\paragraph{What is being equated.}
Two parallel walls a distance $L$ apart are open to vapour at temperature $T$ and relative humidity $h<1$. Take the interfaces as sharp, the vapour as ideal with its density neglected, and the liquid as an incompressible continuum with volume $v$ per molecule, so that the density difference is $\Delta\rho=1/v$. At equal chemical potential $\mu$, the pressure of the vapour exceeds that of the liquid by
\begin{equation}
P=\Delta\rho\,(\mu_{\rm sat}-\mu)=-\frac{k_BT}{v}\ln h .
\end{equation}
Let $\gamma$ be the liquid--vapour tension and $\theta$ the contact angle. With the wall tensions fixed at their saturation values, Young's equation gives the grand potential per unit area of the vapour-filled slit, relative to the liquid-filled one, as $2\gamma\cos\theta-PL$. The slit fills below the Kelvin width $L_K=2\gamma\cos\theta/P$. From here on the walls are completely wet, $\theta=0$.

\paragraph{What the films add.}
Assume additive, nonretarded dispersion forces. Integrating a pair potential $-c_{ij}/r^6$ over two half-spaces of number densities $\rho_i,\rho_j$, a distance $d$ apart, gives $-A_{ij}/(12\pi d^2)$ per unit area, with $A_{ij}=\pi^2c_{ij}\rho_i\rho_j$. For solid ($s$) and liquid ($w$) define
\begin{equation}
B=\frac{A_{sw}-A_{ww}}{12\pi}>0,\qquad C=\frac{A_{ww}}{12\pi}.
\end{equation}
Remove from the filled slit a central slab of width $D=L-2l$, leaving two films of thickness $l$. If the walls were liquid, this would cost $2\gamma-PD-C/D^2$. Each solid wall binds the slab more strongly, by $B[l^{-2}-(L-l)^{-2}]$. The total cost is $\Phi=\Phi_0+U$, with
\begin{align}
\Phi_0&=2\gamma-P(L-2l)+\frac{2B}{l^2},\\
U&=-\frac{2B}{(L-l)^2}-\frac{C}{(L-2l)^2}.
\end{align}
Condensation occurs where the local minimum of $\Phi$ in $l$ equals zero.

\paragraph{Where the assumption enters.}
Derjaguin's form treats the films as independent, each lying on an isolated wall: it sets $U=0$. Then $\partial\Phi_0/\partial l=0$ gives $l_0^3=2B/P$, so $2B/l_0^2=Pl_0$, and $\Phi_0$ vanishes at the width $L_0$ given by
\begin{equation}
\mu_{\rm sat}-\mu=\frac{2\gamma}{\Delta\rho\,(L_0-3l_0)},\qquad L_0=L_K+3l_0 .
\end{equation}
Two of the three $l_0$ are the room the films occupy; the third is their dispersion energy.

\paragraph{Dropping it.}
Keep $U$ to first order at fixed humidity. Because $\Phi_0$ is stationary in $l$, the change of film thickness contributes nothing at this order. Since $\partial\Phi_0/\partial L=-P$, the condensation width shifts by $\delta L=U(l_0,L_0)/P$, that is,
\begin{equation}\label{eq:shift}
\delta L=-l_0^3\left[\frac{1}{(L_0-l_0)^2}+\frac{C}{2B\,(L_0-2l_0)^2}\right].
\end{equation}
The shift is negative: $U$ favours the state with a vapour gap, so filling requires a narrower slit. As $h\to1$, the term $3l_0$ grows as $P^{-1/3}$, whereas $\delta L$ vanishes as $-(2B+C)P/(4\gamma^2)$.

\paragraph{How large it is.}
Represent water between mica sheets at 300~K by a model with the assumed parameters $\gamma=0.07$~N/m, $v=0.03$~nm$^3$, $A_{ww}=250$~meV and $A_{sw}=400$~meV. The following values are the model's.
\begin{center}
\begin{tabular}{ccccc}
$h$ (\%) & $L_K$ (nm) & $3l_0$ (nm) & $L_0$ (nm) & $\delta L$ (pm)\\
\hline
50 & 1.46 & 0.711 & 2.17 & $-7.39$\\
80 & 4.54 & 1.04 & 5.58 & $-2.95$\\
95 & 19.8 & 1.69 & 21.5 & $-0.775$
\end{tabular}
\end{center}
At 50\% humidity, solving $\Phi=\partial\Phi/\partial l=0$ numerically with $U$ retained gives a shift of $-7.46$~pm, against $-7.39$~pm from Eq.~\eqref{eq:shift}. The coupling across the gap takes back 1.0\% of Derjaguin's term $3l_0$ at 50\% humidity and 0.046\% at 95\%.

The film term $3l_0$ and the size of the shift, $|\delta L|$, move apart as the humidity rises: the first grows while the second falls toward zero. The figure shows both against $h$ on a logarithmic scale of length, together with the widths $L_K$ and $L_0$, for the same model parameters at 300~K. At the dry end the films lift $L_0$ well above the Kelvin width, yet even there the coupling across the gap takes back only a small part of $3l_0$.

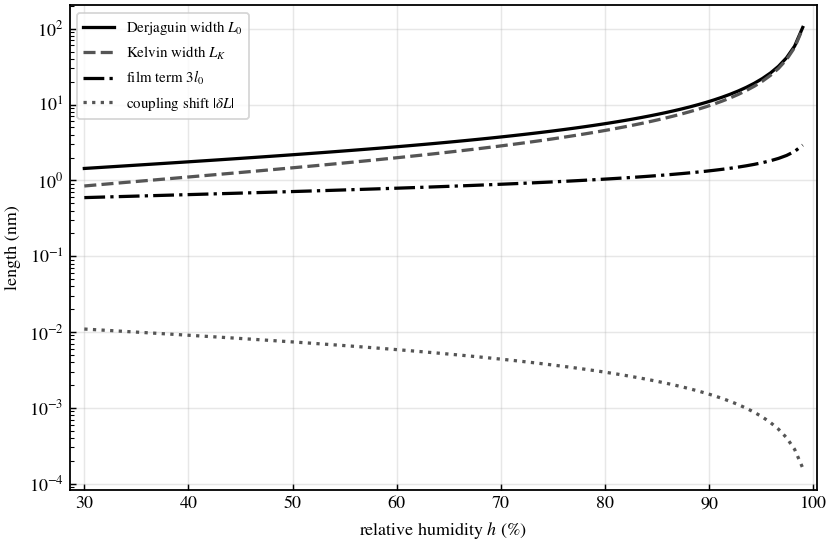

